# Cramér–Rao bound on the timing of a gradual end point

## Statement

An etch-monitoring signal falls linearly from a known level $S_0$ to the known level $S_0-D$ while the film clears. The fall starts at the unknown time $t_0$ and lasts a known clearing time $T_c$:

$$
s(t;t_0)=\begin{cases}S_0, & t\le t_0\\ S_0-D\,(t-t_0)/T_c, & t_0\le t\le t_0+T_c\\ S_0-D, & t\ge t_0+T_c.\end{cases}
$$

The record is $y=s+n$, where $n$ is white Gaussian noise of two-sided spectral density $N_0$, so that $\langle n(t)n(t')\rangle=N_0\,\delta(t-t')$. If the record contains the whole ramp, every unbiased estimate of $t_0$ obeys

$$
\operatorname{var}(\hat t_0)\;\ge\;\frac{N_0T_c}{D^2}\equiv\sigma_{CR}^2. \tag{1}
$$

The bound on the standard deviation grows as $\sqrt{T_c}$. If $D$ is proportional to the open area, with $N_0$ and $T_c$ fixed, it varies inversely with the open area.

## Dimensional analysis

$D$ has the dimension of the signal, $N_0$ that of signal squared times time, and $T_c$ that of time. They form one noise time and one dimensionless group:

$$
\tau_N=\frac{N_0}{D^2},\qquad \varepsilon=\frac{\tau_N}{T_c}=\frac{N_0}{D^2T_c}.
$$

A variance bound built from these three quantities therefore has the form $T_c^2F(\varepsilon)$. Bound (1) has $F=\varepsilon$, which makes $\sigma_{CR}=\sqrt{\tau_NT_c}$ the geometric mean of the two times.

## Regimes and crossovers

**Noise, signal drop and clearing time.** Comparing two onsets a finite time apart, and taking the supremum over their separation, gives a bound at least as strong as (1). For a record long enough to contain all the shifted ramps, its limits are

$$
F=\varepsilon\left(1+\frac{\varepsilon}{18}+\dots\right)\quad(\varepsilon\ll1),\qquad
F=g\,\varepsilon^2\left(1+\frac{2}{3x_0\varepsilon}+\dots\right)\quad(\varepsilon\gg1). \tag{2}
$$

Here $x_0=$ 1.594 is the positive root of $2(1-e^{-x})=x$, and $g=x_0^2/(e^{x_0}-1)=$ 0.6476. For an abrupt step, $T_c\to0$, bound (1) vanishes, but the stronger bound tends to $g\tau_N^2$.

The stronger bound is compared with its two leading terms in the plot, as standard deviations against $T_c$, with the signal drop fixed at $D=$ 20 percent of the level before clearing and the noise at $\sqrt{N_0}=$ 0.5 percent per root hertz. It approaches bound (1) for slow clearing and levels off at $\sqrt g\,\tau_N$ for fast clearing. Where the two leading terms cross, it lies above both.

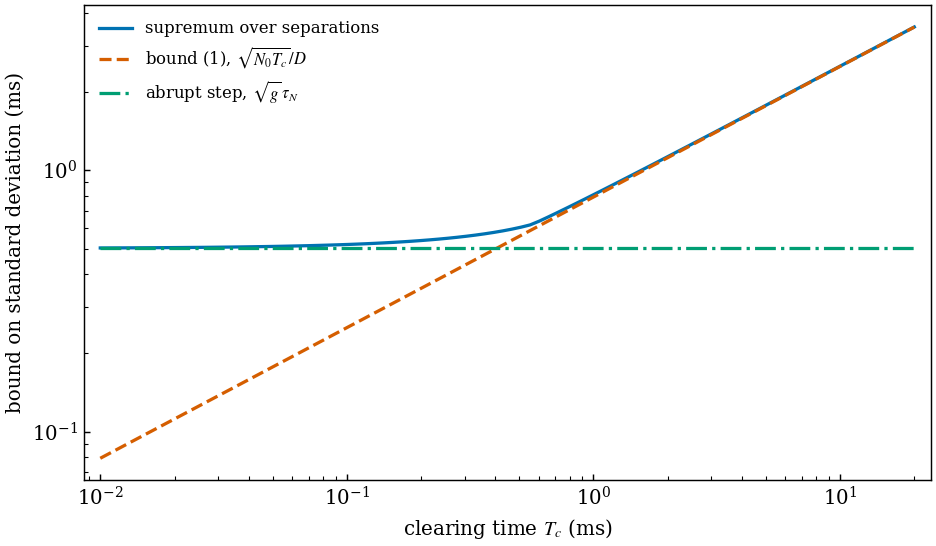

The leading terms meet at $\varepsilon=1/g$. The table gives this crossover for each parameter with the other two fixed, and the scaling of the standard-deviation bound on either side.

| Parameter | Crossover | Far below | Far above |
|---|---|---|---|
| $T_c$ | $gN_0/D^2$ | independent of $T_c$ | $T_c^{1/2}$ |
| $D$ | $\sqrt{gN_0/T_c}$ | $D^{-2}$ | $D^{-1}$ |
| $\sqrt{N_0}$ | $D\sqrt{T_c/g}$ | $(\sqrt{N_0})^1$ | $(\sqrt{N_0})^2$ |

With $D$ proportional to open area, the inverse law thus steepens to an inverse-square law below the crossover in $D$.

**Time allowed after onset.** If the record ends a time $T_r$ after $t_0$, then

$$
\operatorname{var}(\hat t_0)\ge\frac{N_0T_c^2}{D^2T_r}\quad(0<T_r\le T_c), \tag{3}
$$

and (1) applies for $T_r\ge T_c$. The crossover is at $T_r=T_c$. Just below it, the variance bound exceeds (1) by the factor $1+(T_c-T_r)/T_c$ to first order. For small $T_r$ it diverges as $1/T_r$.

**Detector response.** Let the signal pass through a unit-gain single-pole response of time constant $\tau$, with the white noise added afterwards. For a record that contains the whole response,

$$
\operatorname{var}(\hat t_0)\ge\frac{N_0T_c^2}{D^2\left[T_c-\tau(1-e^{-T_c/\tau})\right]}. \tag{4}
$$

Its limits are

$$
\frac{N_0T_c}{D^2}\left(1+\frac{\tau}{T_c}+\dots\right)\ (\tau\ll T_c),\qquad
\frac{2N_0\tau}{D^2}\left(1+\frac{T_c}{3\tau}+\dots\right)\ (\tau\gg T_c),
$$

whose leading terms meet at $\tau=T_c/2$.

## Numbers for a polysilicon gate etch

The signal is expressed in percent of its level before clearing. The given values are $D=$ 20 percent, $T_c=$ 3 s and $\sqrt{N_0}=$ 0.5 percent per root hertz.

| Quantity | Value |
|---|---|
| Noise time $\tau_N$ | 0.625 ms |
| Group $\varepsilon$ | 2.08 × 10⁻⁴ |
| Bound $\sigma_{CR}$ | 43.3 ms |
| $\sigma_{CR}/T_c$ | 1.44 percent |
| Relative variance correction $\varepsilon/18$ | 1.16 × 10⁻⁵ |
| Crossover in $T_c$ | 0.405 ms |
| Crossover in $D$ | 0.232 percent |
| Crossover in $\sqrt{N_0}$ | 43.0 percent per root hertz |
| Crossover in $\tau$ | 1.50 s |

The clearing time lies above its crossover by a factor of 7410, so the setting is on the side where the leading term is (1). Halving $D$ doubles $\sigma_{CR}$, as does quadrupling $T_c$.

Two model cases show the other limits. With an assumed record end 1 s after onset, (3) raises the standard-deviation bound to 75 ms. With the whole response recorded and an assumed detector time constant of 0.3 s, (4) gives 45.6 ms.

## Proofs

**Two-onset inequality.** Let $p_0$ and $p_1$ be the probability densities of the record for onsets $t_0$ and $t_0+h$. Unbiasedness at both onsets gives

$$
\left\langle(\hat t_0-t_0)\left(\frac{p_1}{p_0}-1\right)\right\rangle_0=h.
$$

By the Cauchy–Schwarz inequality, $h^2\le\operatorname{var}(\hat t_0)\,\langle(p_1/p_0-1)^2\rangle_0$.

Write $\Delta(t)=s(t;t_0+h)-s(t;t_0)$ and $E(h)=\int\Delta^2dt$ over the record. For white Gaussian noise,

$$
\ln\frac{p_1}{p_0}=Z-\frac{E}{2N_0},\qquad Z=\frac1{N_0}\int n\,\Delta\,dt .
$$

Under $p_0$, $Z$ is Gaussian with zero mean and variance $E/N_0$. Hence $\langle(p_1/p_0)^2\rangle_0=e^{E/N_0}$. Since $\langle p_1/p_0\rangle_0=1$,

$$
\operatorname{var}(\hat t_0)\ge\frac{h^2}{e^{E(h)/N_0}-1}. \tag{5}
$$

**Bound (1).** As $h\to0$, $E/h^2\to\int(\partial s/\partial t_0)^2dt$. The derivative is $D/T_c$ during the ramp and zero outside it, so the integral is $D^2/T_c$. Inequality (5) then becomes (1).

**Bound (3).** A record ending at $t_0+T_r$ contains a ramp of length $T_r$. The integral is therefore $D^2T_r/T_c^2$, which gives (3).

**Energy at finite shift.** For $0<h\le T_c$, $\Delta$ is a trapezoid of height $Dh/T_c$, with two sloping sides of duration $h$ and a flat top of duration $T_c-h$. For $h\ge T_c$, the height is $D$, the sides last $T_c$ and the top lasts $h-T_c$. A sloping side contributes one third of its duration times the squared height. With $u=h/T_c$,

$$
\frac{E}{N_0}=\begin{cases}u^2(1-u/3)/\varepsilon,&0<u\le1\\(u-1/3)/\varepsilon,&u\ge1.\end{cases}
$$

The function $F$ in (2) is the supremum of $u^2/(e^{E/N_0}-1)$ over $u>0$.

**Small $\varepsilon$.** Put $A=E/N_0$. For $u\le1$, $e^A-1\ge A+A^2/2$ gives

$$
\frac{u^2}{e^A-1}\le\frac{\varepsilon}{1-u/3+(1-u/3)^2u^2/(2\varepsilon)} .
$$

Since $1-u/3\ge2/3$, the denominator exceeds 1 for $u>3\varepsilon/2$. For $u\ge1$, $e^A-1\ge A^3/6$ makes the value of order $\varepsilon^3$. The supremum therefore lies at $u$ of order $\varepsilon$, where

$$
\frac{u^2}{e^A-1}=\varepsilon\left(1+\frac u3-\frac{u^2}{2\varepsilon}+O(\varepsilon^2)\right).
$$

The maximum is at $u=\varepsilon/3$ to leading order, and the correction there is $\varepsilon/9-\varepsilon/18=\varepsilon/18$.

**Large $\varepsilon$.** For $u\le1$, the value is at most $u^2/A\le3\varepsilon/2$, of lower order than $\varepsilon^2$. For $u\ge1$, set $x=u/\varepsilon$; the value is

$$
\varepsilon^2\,\frac{x^2}{e^{x-1/(3\varepsilon)}-1}.
$$

At leading order the stationary condition is $2(1-e^{-x})=x$, with maximum $g$. The first-order change is taken at fixed $x=x_0$, because the derivative in $x$ vanishes there:

$$
\frac1{3\varepsilon}\frac{x_0^2e^{x_0}}{(e^{x_0}-1)^2}=\frac{2g}{3x_0\varepsilon}.
$$

The last step uses $e^{x_0}/(e^{x_0}-1)=2/x_0$. This proves (2).

**Bound (4).** Measure $t$ from the onset. The response turns the rectangular derivative into $(D/T_c)(1-e^{-t/\tau})$ for $0\le t\le T_c$, followed by exponential decay from its value at $T_c$. With $q=e^{-T_c/\tau}$, the integral of its square is

$$
\frac{D^2}{T_c^2}\left[T_c-2\tau(1-q)+\frac\tau2(1-q^2)+\frac\tau2(1-q)^2\right]
=\frac{D^2}{T_c^2}\left[T_c-\tau(1-q)\right].
$$

The limit $h\to0$ of (5) gives (4). Dropping $q$ for $\tau\ll T_c$, or expanding it to third order in $T_c/\tau$ for $\tau\gg T_c$, gives the two stated limits.